# Discrete Wigner function of three and seven levels

**Problem.** For odd prime dimension $d$, build a Wigner function from displaced parities and find its line sums and its Clifford transformation law. For the smallest case, $d=3$, find all pure states with $W\ge0$ and the most negative value of $W$. Compare with general $d$ and with the seven sublevels of the caesium $F=3$ manifold.

**Conventions.** The basis $|m\rangle$ is orthonormal. Labels and phase-space points $u=(q,p)$ are taken modulo $d$. Put $\omega=e^{2\pi i/d}$ and $\kappa=(d+1)/2$, the inverse of 2 modulo $d$. Define

$$X|m\rangle=|m+1\rangle,\qquad Z|m\rangle=\omega^m|m\rangle,\qquad P|m\rangle=|-m\rangle,$$

$$D(q,p)=\omega^{\kappa qp}X^qZ^p,\qquad A(u)=D(u)PD(u)^\dagger,\qquad W(u)=\frac1d\operatorname{Tr}[A(u)\rho].$$

A stabiliser state is an eigenvector of some $D(u)$ with $u\ne0$.

## 1. Displaced parities

Applying the factors in turn gives

$$A(q,p)|m\rangle=\omega^{2p(q-m)}|2q-m\rangle. \tag{1}$$

For a pure state $\sum_m c_m|m\rangle$, therefore,

$$W(q,p)=\frac1d\sum_y\omega^{-2py}\,c_{q+y}\,c^*_{q-y}. \tag{2}$$

Like $P$, each $A(u)$ is Hermitian with eigenvalues $\pm1$, so $W$ is real and $|W|\le1/d$. The reflection $m\to2q-m$ has one fixed point, so $\operatorname{Tr}A(u)=1$.

The product $A(q,p)A(q',p')$ shifts $m$ by $2(q-q')$ and is traceless for $q\ne q'$. For $q=q'$ its trace is $\sum_m\omega^{2(p-p')(m-q)}$. Hence

$$\operatorname{Tr}[A(u)A(v)]=d\,\delta_{uv},\qquad \rho=\sum_uW(u)A(u),\qquad \sum_uW(u)=1. \tag{3}$$

## 2. Line sums

The lines $q=b$ and $p=aq+b$ form $d+1$ families of $d$ parallel lines. For a line $L$ put $\Pi_L=d^{-1}\sum_{u\in L}A(u)$.

On $q=b$, summing (1) over $p$ gives $\Pi_L=|b\rangle\langle b|$. On $p=aq+b$, the element $\langle m'|\Pi_L|m\rangle$ comes from the single point $q=\kappa(m+m')$ and equals $d^{-1}\omega^{\kappa a(m'^2-m^2)+b(m'-m)}$. Thus $\Pi_L$ projects onto

$$|\chi_{a,b}\rangle=\frac1{\sqrt d}\sum_m\omega^{\kappa am^2+bm}|m\rangle. \tag{4}$$

The line sum $\sum_{u\in L}W(u)=\operatorname{Tr}(\Pi_L\rho)$ is therefore a Born probability. By (3),

$$\operatorname{Tr}(\Pi_L\Pi_{L'})=\frac{|L\cap L'|}{d}.$$

Distinct parallel lines do not meet, and for prime $d$ nonparallel lines meet once. **The families give $d+1$ mutually unbiased bases.**

Every $D(u)$ with $u\ne0$ is a nondegenerate power of $Z$ or of some $D(1,a)$, and $D(1,a)|\chi_{a,b}\rangle=\omega^{-b}|\chi_{a,b}\rangle$. The stabiliser states are thus the $d(d+1)$ line states. By (3), each has $W=1/d$ on its own line and $W=0$ elsewhere.

## 3. Clifford covariance

Clifford unitaries permute the displacements, up to phases, under conjugation. Their group is generated, up to phases, by the displacements and by

$$G|m\rangle=\frac1{\sqrt d}\sum_n\omega^{mn}|n\rangle,\qquad S|m\rangle=\omega^{\kappa m^2}|m\rangle.$$

Both commute with $P$, and

$$GXG^\dagger=Z,\quad GZG^\dagger=X^{-1},\quad SXS^\dagger=D(1,1),\quad SZS^\dagger=Z.$$

Phases of $D$ cancel in $DPD^\dagger$, so

$$GA(q,p)G^\dagger=A(-p,q),\qquad SA(q,p)S^\dagger=A(q,p+q),$$

and $D(v)A(u)D(v)^\dagger=A(u+v)$. Composing these maps, every Clifford unitary $U$ has a matrix $M$ with $\det M=1$ modulo $d$ and a shift $v$ such that

$$W_{U\rho U^\dagger}(Mu+v)=W_\rho(u).$$

**Clifford unitaries permute the values of $W$.**

## 4. The qutrit in closed form

Set $d=3$ and $c_m=r_me^{i\phi_m}$ with $r_m\ge0$. Since $\omega^{-2}=\omega$, (2) becomes

$$W(q,p)=\frac13\left[r_q^2+2r_{q+1}r_{q-1}\cos\left(\theta_q+\frac{2\pi p}{3}\right)\right],\qquad \theta_q=\phi_{q+1}-\phi_{q-1}. \tag{5}$$

One of three equally spaced angles lies within $\pi/3$ of $\pi$. The smallest cosine is therefore at most $-1/2$, with equality if and only if $\theta_q$ is a multiple of $2\pi/3$. So $W\ge0$ requires

$$r_{q+1}r_{q-1}\le r_q^2\quad\text{for every }q. \tag{6}$$

**Case 1: some $r_q=0$.** By (6) a second amplitude vanishes. This leaves the three states $|m\rangle$.

**Case 2: no amplitude vanishes.** Applying (6) at the smallest $r_q$ forces all three moduli to equal $1/\sqrt3$. Then (5) is nonnegative if and only if every $\theta_q$ is a multiple of $2\pi/3$. Each of the two independent relative phases has three choices, which gives the nine states (4).

The nonnegative pure qutrit states are thus the 12 stabiliser states.

**Most negative state.** The bound $W(0,0)=-1/3$ requires $P|\psi\rangle=-|\psi\rangle$. This eigenspace is one-dimensional, spanned by

$$|\psi_-\rangle=\frac{|1\rangle-|2\rangle}{\sqrt2}=\frac{|1\rangle-|-1\rangle}{\sqrt2}.$$

Inserting $r_0=0$, $r_1=r_2=1/\sqrt2$ and $\theta_0=\pi$ into (5) gives:

| $W(q,p)$ | $p=0$ | $p=1$ | $p=2$ |
|---|---|---|---|
| $q=0$ | $-1/3$ | $1/6$ | $1/6$ |
| $q=1$ | $1/6$ | $1/6$ | $1/6$ |
| $q=2$ | $1/6$ | $1/6$ | $1/6$ |

The four lines through the origin sum to 0 and the other eight to $1/2$. Each of the four bases therefore has the probabilities $0,\ 1/2,\ 1/2$, although $W$ reaches $-1/3$.

## 5. Comparison with general $d$

**Gross's theorem.** For odd prime $d$, a pure state has $W\ge0$ if and only if it is a stabiliser state.

Section 2 proves that stabiliser states are nonnegative. For the converse, invert (2):

$$g_q(y)\equiv c_{q+y}c^*_{q-y}=\sum_pW(q,p)\,\omega^{2py}.$$

If $W\ge0$, the triangle inequality generalises (6) to

$$r_{q+y}\,r_{q-y}\le r_q^2. \tag{7}$$

The set $K$ of labels with nonzero amplitude thus contains the midpoint of any two of its members, so $|K+K|\le|K|$. The Cauchy–Davenport theorem for prime $d$ states $|K+K|\ge\min(d,\,2|K|-1)$. Hence $|K|=1$ or $|K|=d$, the two cases of the qutrit.

The first case gives the states $|m\rangle$. In the second, (7) at the smallest $r_q$ makes all moduli equal to $1/\sqrt d$. The triangle inequality is then saturated at $y=1$. Since the phases $\omega^{2p}$ are distinct, $W(q,p)$ is concentrated at one point $p(q)$ for each $q$, and $g_q(y)=\omega^{2p(q)y}/d$.

The identity $g_{q+1}(1)\,g_{q-1}(1)=g_q(2)/d$ now gives

$$p(q+1)+p(q-1)=2p(q).$$

So $p(q)=aq+b$, and by (3) the state is $|\chi_{a,b}\rangle$. This completes the proof.

## 6. Seven sublevels

Treat the caesium sublevels $|F=3,m\rangle$, $m=-3,\dots,3$, as a closed seven-level system. Reading $m$ modulo 7 means that $X$ takes $m=3$ to $m=-3$.

**Two occupied sublevels.** For $(|1\rangle-|-1\rangle)/\sqrt2$, (2) gives

$$W(0,p)=-\frac17\cos\frac{4\pi p}{7},\qquad W(\pm1,p)=\frac1{14},$$

and zero elsewhere.

| $p$ | $0$ | $\pm1$ | $\pm2$ | $\pm3$ |
|---|---|---|---|---|
| $W(0,p)$ | −0.143 | 0.0318 | 0.129 | −0.0891 |

The negative entries have total magnitude $[1+2\cos(2\pi/7)]/7$.

The total negative weight of $(|1\rangle-|-1\rangle)/\sqrt2$, $d^{-1}\sum_p\max[0,\cos(4\pi p/d)]$, is plotted for the first few odd primes $d$, together with the part $|W(0,0)|=1/d$ that comes from the origin. For the qutrit the origin carries all of it. As $d$ grows that part shrinks, while the total only slips from 0.333 at $d=3$ to 0.321 at $d=7$ and approaches $1/\pi$, the mean of $\max(0,\cos\theta)$ over a period.

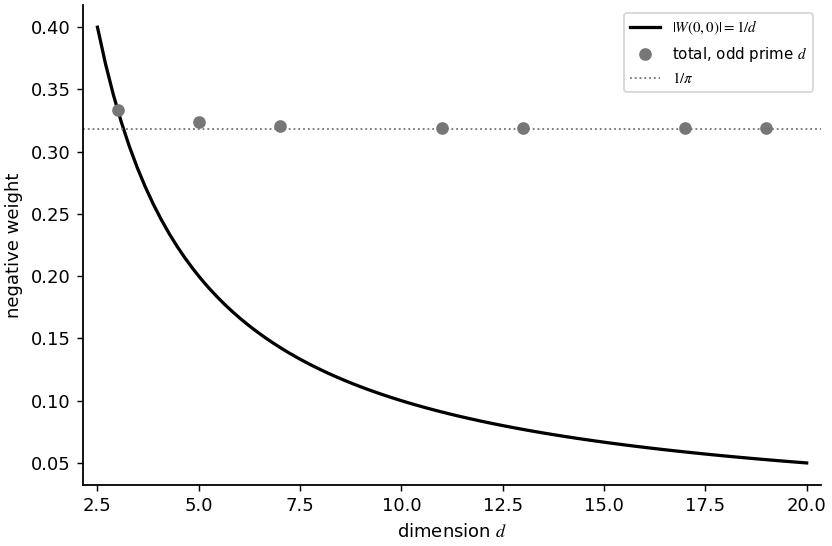

**Equal moduli with a cubic phase.** Take $c_m=\omega^{m^3}/\sqrt7$. The nonzero cubes modulo 7 are $+1$ and $-1$, three times each, so

$$W(0,0)=\frac1{49}\sum_y\omega^{2y^3}=\frac{1+6\cos(4\pi/7)}{49}.$$

This equals −0.00684 and is negative, so the state is not a stabiliser state despite its equal moduli. For the qutrit, $m^3\equiv m$ modulo 3, and the same prescription gives the nonnegative state $|\chi_{0,1}\rangle$.

| Quantity | $d=3$ | $d=7$ | Odd prime $d$ |
|---|---|---|---|
| Phase-space points | 9 | 49 | $d^2$ |
| Unbiased bases from lines | 4 | 8 | $d+1$ |
| Pure states with $W\ge0$ | 12 | 56 | $d(d+1)$ |
| Lowest value of $W$ | −0.333 | −0.143 | $-1/d$ |
| Dimension of the odd-parity space, which attains it at the origin | 1 | 3 | $(d-1)/2$ |
| Total negative weight of the odd superposition of $m=\pm1$ | 0.333 | 0.321 | $d^{-1}\sum_p\max[0,\cos(4\pi p/d)]$ |